Dear Clara,

A loss that stays flat over a wide band fixes how fast the permittivity of your polyimide film falls with frequency. The six problems below derive that slope from causality, bound the influence of loss outside the band, and give numbers for a loss tangent of 0.005 between 1~MHz and 10~GHz.

Fields vary as $e^{-i\omega t}$. The relative permittivity is $\varepsilon(\omega)=k(\omega)+i\varepsilon_2(\omega)$ with $k$ and $\varepsilon_2$ real, so a passive film has $\varepsilon_2\ge 0$ at $\omega>0$. The loss tangent is $\tan\delta=\varepsilon_2/k$. The film is linear, isotropic and unchanged in time, and $P$ marks a principal value.

\section*{Problem 1: from causality to an integral over the loss}

The displacement at time $t$ depends on the field at $t$ and earlier:
\begin{equation}
D(t)=\varepsilon_0\Big[\varepsilon_\infty E(t)+\int_0^\infty \varphi(s)\,E(t-s)\,ds\Big].
\end{equation}
Here $\varepsilon_\infty$ is a real constant and $\varphi$ is real and absolutely integrable. Express $k(\omega)-\varepsilon_\infty$ at $\omega>0$ through $\varepsilon_2$.

\textbf{Solution.} Insert $E\propto e^{-i\omega t}$. This gives $\varepsilon(\omega)=\varepsilon_\infty+\chi(\omega)$ with
\begin{equation}
\chi(z)=\int_0^\infty \varphi(s)\,e^{izs}\,ds .
\end{equation}
For $\mathrm{Im}\,z\ge 0$ the exponential has modulus at most 1. Hence $\chi$ is continuous on the closed upper half-plane and analytic in its interior. By the Riemann--Lebesgue lemma it tends to zero there as $|z|\to\infty$.

Integrate $\chi(z)/(z-\omega)$ along the real axis from $-R$ to $R$, pass above $z=\omega$ on a small semicircle, and return on the large upper semicircle of radius $R$. Cauchy's theorem makes the total zero. The large semicircle contributes at most $\pi R/(R-\omega)$ times the maximum of $|\chi|$ on it, which vanishes as $R\to\infty$. The small semicircle runs clockwise and contributes $-i\pi\chi(\omega)$ as its radius shrinks. What remains is
\begin{equation}
P\!\int_{-\infty}^{\infty}\frac{\chi(x)}{x-\omega}\,dx=i\pi\,\chi(\omega).
\end{equation}
The imaginary part of this equation contains $\varepsilon_2$ on the left and $\pi(k-\varepsilon_\infty)$ on the right. Because $\varphi$ is real, $\varepsilon_2(-x)=-\varepsilon_2(x)$. The negative half of the axis therefore folds onto the positive half, and
\begin{equation}
\frac{1}{x-\omega}+\frac{1}{x+\omega}=\frac{2x}{x^2-\omega^2}
\end{equation}
gives the Kramers--Kronig relation
\begin{equation}
k(\omega)-\varepsilon_\infty=\frac{2}{\pi}\,P\!\int_0^\infty\frac{x\,\varepsilon_2(x)}{x^2-\omega^2}\,dx .
\label{kk}
\end{equation}

A single relaxation checks the sign and the factor. Take $\varphi(s)=(\Delta/\tau)e^{-s/\tau}$, so that $\chi=\Delta/(1-i\omega\tau)$ and $\varepsilon_2=\Delta\,\omega\tau/(1+\omega^2\tau^2)$. At $\omega\tau=1$ the right side of (\ref{kk}) is $\Delta/2$, equal to the real part of $\chi$.

\section*{Problem 2: the share of the flat band}

Let $\varepsilon_2(x)=p$, a constant, for $a\le x\le b$. Find the part of (\ref{kk}) that comes from this band when $a<\omega<b$.

\textbf{Solution.} An antiderivative of $x/(x^2-\omega^2)$ is $\tfrac12\ln|x^2-\omega^2|$. Leave out the interval from $\omega-\eta$ to $\omega+\eta$. The two remaining pieces add up to
\begin{equation}
\frac12\ln\frac{b^2-\omega^2}{\omega^2-a^2}+\frac12\ln\frac{2\omega-\eta}{2\omega+\eta}.
\end{equation}
The second term vanishes as $\eta\to0$. The band therefore contributes
\begin{equation}
k_{\rm band}(\omega)=\frac{p}{\pi}\ln\frac{b^2-\omega^2}{\omega^2-a^2}.
\label{band}
\end{equation}
The numerator falls and the denominator grows with $\omega$, so this contribution decreases throughout the band.

\section*{Problem 3: the share of everything else}

Choose two frequencies with $a<\omega_1<\omega_2<b$. Outside the band the loss is unknown but obeys $0\le\varepsilon_2\le M$. Bound the difference $D=k(\omega_1)-k(\omega_2)$.

\textbf{Solution.} Taking a difference removes $\varepsilon_\infty$. In the band part, pull $\omega_2^2$ and $\omega_1^2$ out of the brackets that contain $a^2$. Equation (\ref{band}) then gives
\begin{equation}
D_{\rm band}=L+pG,\qquad L=\frac{2}{\pi}\,p\,\ln\frac{\omega_2}{\omega_1},
\end{equation}
\begin{equation}
G=\frac1\pi\ln\frac{(b^2-\omega_1^2)\,(1-a^2/\omega_2^2)}{(b^2-\omega_2^2)\,(1-a^2/\omega_1^2)} .
\label{G}
\end{equation}
Since $\omega_1<\omega_2$, the argument of the logarithm exceeds 1 and $G>0$.

For the frequencies outside the band, combine the two kernels:
\begin{equation}
\frac{1}{x^2-\omega_1^2}-\frac{1}{x^2-\omega_2^2}
=-\frac{\omega_2^2-\omega_1^2}{(x^2-\omega_1^2)(x^2-\omega_2^2)} .
\end{equation}
The outer part of $D$ is therefore $-\int_{\rm out}w(x)\,\varepsilon_2(x)\,dx$, where ``out'' means $0<x<a$ and $x>b$, and
\begin{equation}
w(x)=\frac{2}{\pi}\,\frac{x\,(\omega_2^2-\omega_1^2)}{(x^2-\omega_1^2)(x^2-\omega_2^2)} .
\end{equation}
Both factors in the denominator are negative below the band and positive above it, so $w>0$ in both regions. Loss outside the band reduces $D$.

The weight can be integrated. The region above $b$ gives
\begin{equation}
\int_b^\infty w\,dx=\frac1\pi\ln\frac{b^2-\omega_1^2}{b^2-\omega_2^2},
\end{equation}
and the region below $a$ gives
\begin{equation}
\int_0^a w\,dx=\frac1\pi\ln\frac{1-a^2/\omega_2^2}{1-a^2/\omega_1^2}.
\end{equation}
Their sum is the $G$ of (\ref{G}). We can thus write $pG$ as an integral of $pw$ over the outer region and collect all terms:
\begin{equation}
D=L+\int_{\rm out}w(x)\,\big[p-\varepsilon_2(x)\big]\,dx .
\label{master}
\end{equation}
The bracket lies between $p-M$ and $p$, and $w$ is positive. Hence
\begin{equation}
L-(M-p)\,G\;\le\;D\;\le\;L+p\,G .
\label{bounds}
\end{equation}
What you do not know about the film outside the band enters through one number, its ceiling $M$.

\section*{Problem 4: deep inside the band}

Show that $D$ tends to $L$ when the band edges move far from both frequencies, and state the slope of $k$.

\textbf{Solution.} Treat the two parts of $G$ separately. In the first, replace $b^2-\omega_1^2$ by the larger $b^2$. In the second, replace $1-a^2/\omega_2^2$ by the larger 1. With $\ln(1+u)\le u$ for $u\ge0$ this yields
\begin{equation}
0<G\le\frac1\pi\left[\frac{\omega_2^2}{b^2-\omega_2^2}+\frac{a^2}{\omega_1^2-a^2}\right].
\end{equation}
Now hold $\omega_1$, $\omega_2$, $p$ and $M$ fixed and let $a\to0$ and $b\to\infty$. The bracket vanishes, $G$ vanishes with it, and both ends of (\ref{bounds}) close on $L$:
\begin{equation}
k(\omega_1)-k(\omega_2)\;\longrightarrow\;\frac{2}{\pi}\,\varepsilon_2\,\ln\frac{\omega_2}{\omega_1}.
\label{law}
\end{equation}
Here $\varepsilon_2=p$ is the flat loss. ``Deep inside'' means that $(M-p)G$ and $pG$ are both small in magnitude beside $L$. The edges enter as squared frequency ratios, while the signal $L$ grows as a logarithm.

Equation (\ref{law}) says that $k$ falls linearly in $\ln\omega$ with slope $-2p/\pi$. Each decade of frequency lowers $k$ by $(2\ln 10/\pi)\,p$, which is 1.47 times the flat loss. A nonzero flat loss and a flat $k$ exclude each other in this limit.

\section*{Problem 5: a film that relaxes on many time scales}

Let the film contain independent relaxations with times between $\tau_s$ and $\tau_l$, and let each interval $d\ln\tau$ carry the same strength $g\,d\ln\tau$. Find $k$ and $\varepsilon_2$ without using (\ref{kk}), and compare them with (\ref{law}).

\textbf{Solution.} Each relaxation contributes its strength times $1/(1-i\omega\tau)$. The imaginary part of the sum is
\begin{equation}
\varepsilon_2(\omega)=g\int_{\tau_s}^{\tau_l}\frac{\omega\,d\tau}{1+\omega^2\tau^2}
=g\,\big[\arctan(\omega\tau_l)-\arctan(\omega\tau_s)\big],
\end{equation}
and the real part is
\begin{equation}
k(\omega)-\varepsilon_\infty=g\int_{\tau_s}^{\tau_l}\frac{d\tau}{\tau\,(1+\omega^2\tau^2)}
=\frac g2\ln\frac{\tau_l^2\,(1+\omega^2\tau_s^2)}{\tau_s^2\,(1+\omega^2\tau_l^2)} .
\end{equation}
Let $\omega\tau_s\to0$ and $\omega\tau_l\to\infty$ at both frequencies. The loss becomes flat, $\varepsilon_2\to\pi g/2$. In the difference of the two permittivities the times cancel, and $k(\omega_1)-k(\omega_2)\to g\ln(\omega_2/\omega_1)$. Eliminating $g=2\varepsilon_2/\pi$ reproduces (\ref{law}), factor and sign included.

The picture behind the formula is simple. Raising the frequency from $\omega_1$ to $\omega_2$ freezes out the relaxations with times between $1/\omega_2$ and $1/\omega_1$. Their total strength is $g\ln(\omega_2/\omega_1)$, and this is what $k$ loses.

Thermally activated motion gives such a distribution under two premises: $\tau=\tau_0e^{U/k_BT}$ with a common $\tau_0$, and a constant strength $n$ per unit barrier energy $U$. Then $dU=k_BT\,d\ln\tau$, so $g=nk_BT$ and the flat loss is
\begin{equation}
\varepsilon_2=\frac{\pi}{2}\,n\,k_BT .
\label{barrier}
\end{equation}

\section*{Problem 6: the polyimide film}

The film has $\tan\delta=$ 0.005 from 1~MHz to 10~GHz. Its permittivity at 100~MHz is an assumed $k_c=$ 3.2, and its loss outside the band has an assumed ceiling $M=$ 1. Find the drop of $k$ from 30 to 300~MHz and from 10~MHz to 1~GHz, with bounds. Then find what it would take to keep $k$ the same at 30 and 300~MHz.

\textbf{Solution.} The law needs a flat $\varepsilon_2$, whereas the data name a flat $\tan\delta$. I take $\varepsilon_2$ as constant across the band and fix it at 100~MHz:
\begin{equation}
p=k_c\tan\delta .
\end{equation}
This gives $p=$ 0.0160. All formulas contain ratios of frequencies, so factors of $2\pi$ cancel and ordinary frequencies may be inserted. The law (\ref{law}) and the bounds (\ref{bounds}) give:

\begin{center}
\begin{tabular}{lccc}
Window & $L$ & lower bound on $D$ & upper bound on $D$\\
\hline
30 to 300~MHz & 0.02345 & 0.02283 & 0.02346\\
10~MHz to 1~GHz & 0.04691 & 0.04061 & 0.04701
\end{tabular}
\end{center}

The lower bound lies below $L$ by 2.66\% of $L$ in the narrow window and by 13.4\% in the wide one. The wide window has the larger drop, and its ends lie closer to the band edges, which loosens the bound.

The left inequality of (\ref{bounds}) is plotted beside the law $L$ against the upper frequency of the window, with the lower frequency held at 30~MHz, for the assumed ceiling $M=$ 1 and for half of it. Well inside the band the lower bounds stay close to $L$. Toward the upper band edge each passes through a maximum and then falls while $L$ keeps rising, and the higher ceiling gives the looser bound.

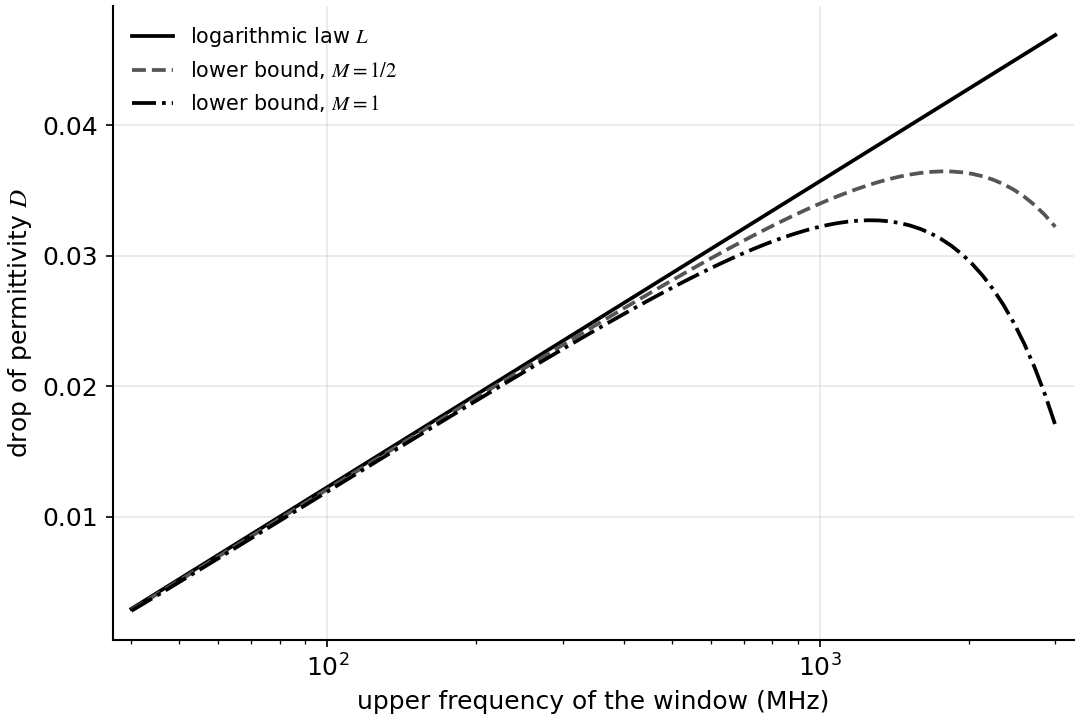

\emph{Is a flat $\varepsilon_2$ compatible with the stated loss tangent?} On the logarithmic law, $k$ at 10~MHz is above $k_c$ and $k$ at 1~GHz is below it. With constant $\varepsilon_2$ the loss tangent is then 0.728\% below the stated value at 10~MHz and 0.738\% above it at 1~GHz. Those are the departures from a flat $\tan\delta$ that the replacement introduces at the ends of the wide window.

\emph{How much does the assumed permittivity matter?} Divide $L$ by $k_c$:
\begin{equation}
\frac{L}{k_c}=\frac2\pi\,\tan\delta\,\ln\frac{\omega_2}{\omega_1}.
\end{equation}
The assumed value cancels. The relative drop is 0.733\% from 30 to 300~MHz and 1.47\% from 10~MHz to 1~GHz. If the film fills all the space that the field of a line occupies, the line capacitance is proportional to $k$ and falls by the same fraction of its value at 100~MHz. At fixed line resistance, so does the product of resistance and capacitance.

\emph{What would a flat $k$ require?} Set $D=0$ in the left inequality of (\ref{bounds}). It can hold if
\begin{equation}
M\ge p+\frac{L}{G}.
\end{equation}
For 30 and 300~MHz the right side is 37.0, above the assumed ceiling. If you measure equal $k$ at these two frequencies together with this flat loss, then either the loss outside the band reaches at least that level, or one of the readings is wrong.

\emph{What would the barriers look like?} Suppose the loss has the thermally activated origin of Problem 5. At 300~K, equation (\ref{barrier}) then gives a strength of 0.394 per eV of barrier energy. Relaxation times that run from the inverse of the upper band edge to the inverse of the lower one need barriers spread over $k_BT\ln(b/a)=$ 0.238~eV.

For your measurement this means recording $k$ and $\varepsilon_2$ at the same two frequencies and comparing the drop of $k$ with $(2/\pi)\,\varepsilon_2\ln(\omega_2/\omega_1)$. For the model film the drop from 30 to 300~MHz must fall between 0.02283 and 0.02346.